# The doping price of a shorter lifetime

An n-type drift layer contains fully ionised donors with net density $N$. Irradiation with fluence $F$ (particles per area) creates point defects uniformly through the layer. The following conventions hold throughout.

- The introduction rate $g$ is the density of recombination centres created per unit fluence, so $N_t=gF$. Its unit is an inverse length.
- The removal rate $r$ is the density of free electrons lost per unit fluence. It has the same unit.
- The capture coefficients $c_n$ for electrons and $c$ for holes have the unit volume per time.
- The lifetime is defined in steady state: $\tau=\Delta p/R$, where $\Delta p$ is the excess hole density and $R$ the net recombination rate per volume. The value before irradiation is $\tau_0$.

The problems lead to the fraction of the doping that is lost when irradiation lowers the lifetime from $\tau_0$ to $\tau$.

## Problem 1: What one kind of centre does to the holes

A centre of density $N_t$ has a single level, occupied by an electron with probability $f$. Let $n_1$ and $p_1$ be the electron and hole densities that would be present in equilibrium if the Fermi level made $f=1/2$. Find the steady recombination rate $U$, and from it the recombination rate per excess hole (a) in low injection and (b) in high injection.

### Solution

Empty centres capture electrons at the rate $c_nn(1-f)N_t$. Detailed balance fixes the electron emission rate as $c_nn_1fN_t$. For holes the corresponding rates are $cpfN_t$ and $cp_1(1-f)N_t$. In steady state the net captures of electrons and holes are equal:

$$c_n\left[n(1-f)-n_1f\right]=c\left[pf-p_1(1-f)\right].$$

This equation is linear in $f$, and its solution is

$$f=\frac{c_nn+cp_1}{c_n(n+n_1)+c(p+p_1)} .$$

Inserting $f$ into the net hole capture $U=cN_t[pf-p_1(1-f)]$, the terms in $c\,pp_1$ cancel, which leaves

$$U=N_t\,\frac{c_nc\,(np-n_1p_1)}{c_n(n+n_1)+c(p+p_1)} .$$

**(a) Low injection.** The premises are $n\gg n_1$, $c_nn\gg c(p+p_1)$, and an electron density that stays at its equilibrium value $n_0$. The denominator reduces to $c_nn_0$. Equilibrium requires $U=0$, hence $p_0=n_1p_1/n_0$, and

$$U=cN_t(p-p_0)=cN_t\,\Delta p .$$

Under these premises the level is filled with electrons, so each centre stands ready to capture a hole. The electron coefficient $c_n$ has dropped out.

**(b) High injection.** The premise is now $n=p=\Delta p$, with $\Delta p$ far above $N$, $N_t$, $n_1$ and $p_1$. Then

$$U=c_HN_t\,\Delta p,\qquad c_H=\frac{c_nc}{c_n+c}.$$

Since $1/c_H=1/c_n+1/c$, the coefficient $c_H$ is smaller than either of the two capture coefficients. The same centre therefore recombines fewer carriers per excess hole than in case (a).

## Problem 2: From fluence to lifetime

Before irradiation the layer has the low-injection lifetime $\tau_0$. Assume that irradiation leaves this background recombination unchanged and adds $gF$ centres of the kind treated in Problem 1. Find $\tau(F)$ and the fluence that produces a chosen $\tau<\tau_0$.

### Solution

The background and the new centres recombine holes in parallel, so their rates add:

$$R=\frac{\Delta p}{\tau_0}+c\,gF\,\Delta p .$$

Dividing by $\Delta p$ gives

$$\frac1\tau=\frac1{\tau_0}+gc\,F,\qquad \tau=\frac{\tau_0}{1+gcF\tau_0}.$$

The inverse lifetime is linear in the fluence, with slope $gc$. Solving for the fluence,

$$F=\frac{1}{gc}\left(\frac1\tau-\frac1{\tau_0}\right).$$

The doping $N$ does not appear. Two layers that differ in $N$ alone need the same fluence for the same change of lifetime, provided that both remain within the low-injection premises.

## Problem 3: From fluence to lost electrons

The recombination centre is a single acceptor: it is neutral when empty and carries one negative charge when filled. Irradiation may create further single acceptors that capture no holes. All created acceptors together have the density $M=rF$ and, in this model, share the same $n_1$. The donors are unaffected, and the equilibrium hole density is neglected in the charge balance. Find the equilibrium electron density $n$ for small $n_1$, both for $M<N$ and for $M>N$.

### Solution

In equilibrium the filled fraction of the acceptors is $n/(n+n_1)$. Charge neutrality then reads

$$n+M\frac{n}{n+n_1}=N .$$

Multiplying by $n+n_1$ gives a quadratic equation,

$$n^2+(n_1+M-N)\,n-n_1N=0,$$

whose positive root is

$$n=\frac{N-M-n_1+\sqrt{(N-M-n_1)^2+4n_1N}}{2}.$$

For $M<N$, expansion to first order in $n_1$ gives

$$n=N-M+\frac{n_1M}{N-M}.$$

For $M>N$ the same expansion gives

$$n=\frac{n_1N}{M-N}.$$

As $n_1\to0$, each acceptor therefore removes one electron until the supply is exhausted, and $n$ vanishes beyond that point:

$$n=N-rF\qquad\text{for } rF<N .$$

The recombination centre is itself one of the acceptors, so $r\ge g$ in this model. Equality holds when no other acceptor is created.

## Problem 4: The cost of lifetime control

Combine the previous results into the fraction $\varphi$ of the doping that is lost when the lifetime is lowered from $\tau_0$ to $\tau$. Find the shortest lifetime that can be approached while free electrons remain. Then find the starting density that leaves a prescribed electron density $N$ after irradiation.

### Solution

By Problem 3 the lost fraction is $\varphi=rF/N$. The fluence from Problem 2 turns this into

$$\boxed{\;\varphi=\frac{r}{g\,c\,N}\left(\frac1\tau-\frac1{\tau_0}\right)\;}$$

The ratio $r/g$ counts the electrons lost per recombination centre. The remaining factor is the density of centres needed, $(1/\tau-1/\tau_0)/c$, divided by the doping. For a given change of lifetime the cost is inversely proportional to $N$, so a lightly doped layer pays the larger fraction.

**Limit.** The linear removal law requires $\varphi<1$, which means

$$\tau>\tau_{\min},\qquad \frac{1}{\tau_{\min}}=\frac1{\tau_0}+\frac{gcN}{r}.$$

**Lower bound on the cost.** With $r\ge g$ from Problem 3,

$$\varphi\ge\frac{1}{cN}\left(\frac1\tau-\frac1{\tau_0}\right).$$

**Compensating the loss in advance.** The required fluence is independent of the doping. A layer that starts with the donor density

$$N'=N+rF=N(1+\varphi)$$

therefore ends with the electron density $N$ and the lifetime $\tau$. Here $\varphi$ is evaluated with the prescribed density $N$.

**High injection.** If $\tau$ and $\tau_0$ are both high-injection lifetimes, Problem 1(b) replaces $c$ by $c_H$ in the rate equation, and hence in the boxed formula. The quantity $\varphi$ still measures the electrons lost in equilibrium. Because $c_H<c$, the same pair of lifetimes costs a larger fraction.

## Problem 5: An electron-irradiated 4H-SiC drift layer

A 4H-SiC drift layer is doped to $N=$ 10¹⁴ cm$^{-3}$ and is to reach a low-injection lifetime of 100 ns at 300 K. The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| initial lifetime $\tau_0$ | 2000 ns |
| hole capture coefficient $c$ | 4 × 10⁻⁷ cm$^3$/s |
| electron capture coefficient $c_n$ | 2 × 10⁻⁷ cm$^3$/s |
| introduction rate $g$ | 0.1 cm$^{-1}$ |
| removal rate $r$ | 0.2 cm$^{-1}$ |
| acceptor level below the conduction band | 0.65 eV |
| effective density of states, conduction band | 1.5 × 10¹⁹ cm$^{-3}$ |
| effective density of states, valence band | 2.5 × 10¹⁹ cm$^{-3}$ |

The band gap is 3.26 eV (compiled value, Deguchi 2016; temperature not stated), and it is used here at the temperature of the problem. The degeneracy ratio of the level is set to one.

Find (a) the fluence and the doping cost, (b) whether the premises hold, (c) the limits and the remedy, and (d) the cost if the same two lifetimes are specified for high injection.

### Solution

**(a) Fluence and cost.** Problem 2 gives $F=$ 2.38 × 10¹⁴ cm$^{-2}$, which creates $N_t=$ 2.38 × 10¹³ cm$^{-3}$ recombination centres. The boxed formula gives

$\varphi=$ 0.475,

so the electron density falls to 5.25 × 10¹³ cm$^{-3}$. If the electron mobility is unchanged, the ohmic resistivity of the layer is multiplied by $1/(1-\varphi)=$ 1.90. Less ambitious targets cost less:

| Target lifetime (ns) | Lost fraction $\varphi$ |
|---|---|
| 1000 | 0.0250 |
| 300 | 0.142 |
| 100 | 0.475 |

**(b) Premises.** For a level at depth $E_t$ below the conduction band in a gap $E_g$,

$$n_1=N_C\,e^{-E_t/k_BT},\qquad p_1=N_V\,e^{-(E_g-E_t)/k_BT}.$$

This gives $n_1=$ 1.81 × 10⁸ cm$^{-3}$, which is less than one part in 1 × 10⁵ of the remaining electron density. The density $p_1$ is smaller still. The acceptors are therefore filled in equilibrium, as the linear removal law requires.

For the lifetime, take an excess hole density of 10¹¹ cm$^{-3}$ and hold the electron density at its equilibrium value after irradiation. The full rate $U$ of Problem 1, added to the background rate, then gives a lifetime of 100.4 ns. This agrees with the target to within one per cent.

**(c) Limits and remedy.** Free electrons remain as long as the target lies above $\tau_{\min}=$ 48.8 ns, and the present target does. Even if the recombination centre were the sole acceptor created, so that $r=g$, the cost would be 0.237.

The result depends on the assumed $c$ through $\varphi\propto1/c$. With the other parameters fixed, $\varphi<1$ requires a hole capture coefficient above 1.90 × 10⁻⁷ cm$^3$/s.

To retain the electron density 10¹⁴ cm$^{-3}$ after irradiation, the layer must start with the donor density $N'=$ 1.48 × 10¹⁴ cm$^{-3}$. The fluence remains that of part (a).

**(d) High injection.** The coefficient becomes $c_H=$ 1.33 × 10⁻⁷ cm$^3$/s, and the formula returns $\varphi=$ 1.43. This exceeds one: the fluence needed for the target is larger than $N/r$, the fluence at which the acceptors have taken all the electrons supplied by the donors. The shortest high-injection lifetime compatible with remaining free electrons is 140 ns, which lies above the target.

The target lifetime $\tau$ is varied in the figure, which shows $\varphi$ from the boxed formula for low and high injection at fixed $N=$ 10¹⁴ cm$^{-3}$ and $\tau_0=$ 2000 ns, with the other parameters as in the table. Both curves rise as the target is shortened, and the high-injection curve reaches $\varphi=1$ at the longer lifetime. At the chosen target the low-injection curve is still below this limit, while the high-injection curve is above it.

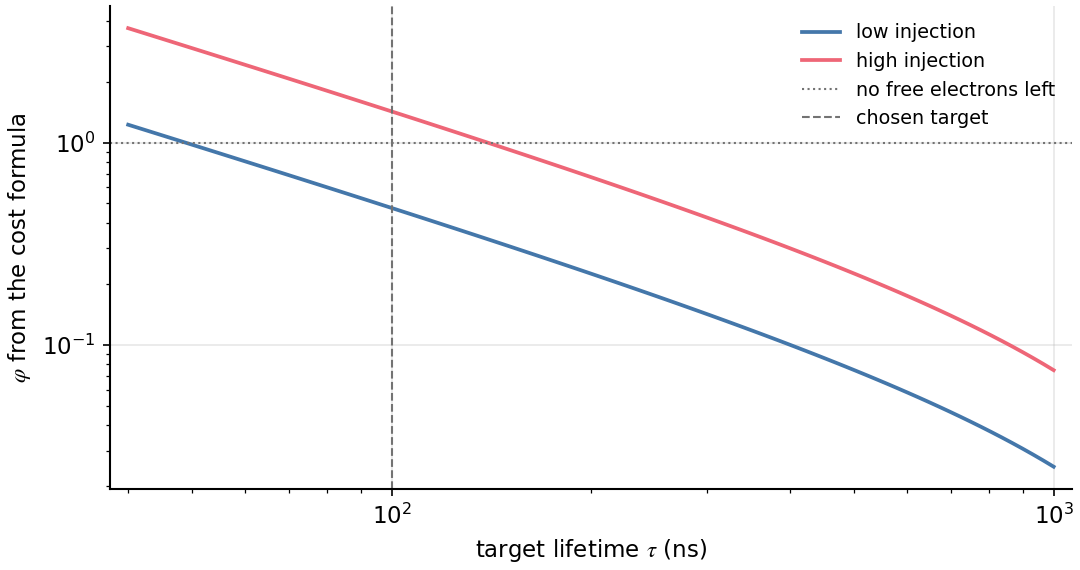

In this model the original doping can thus support the low-injection target, at the price found in part (a), but not the same target in high injection. The remedy of Problem 4 still applies: a starting donor density of 2.42 × 10¹⁴ cm$^{-3}$ leaves the prescribed electron density after the larger fluence.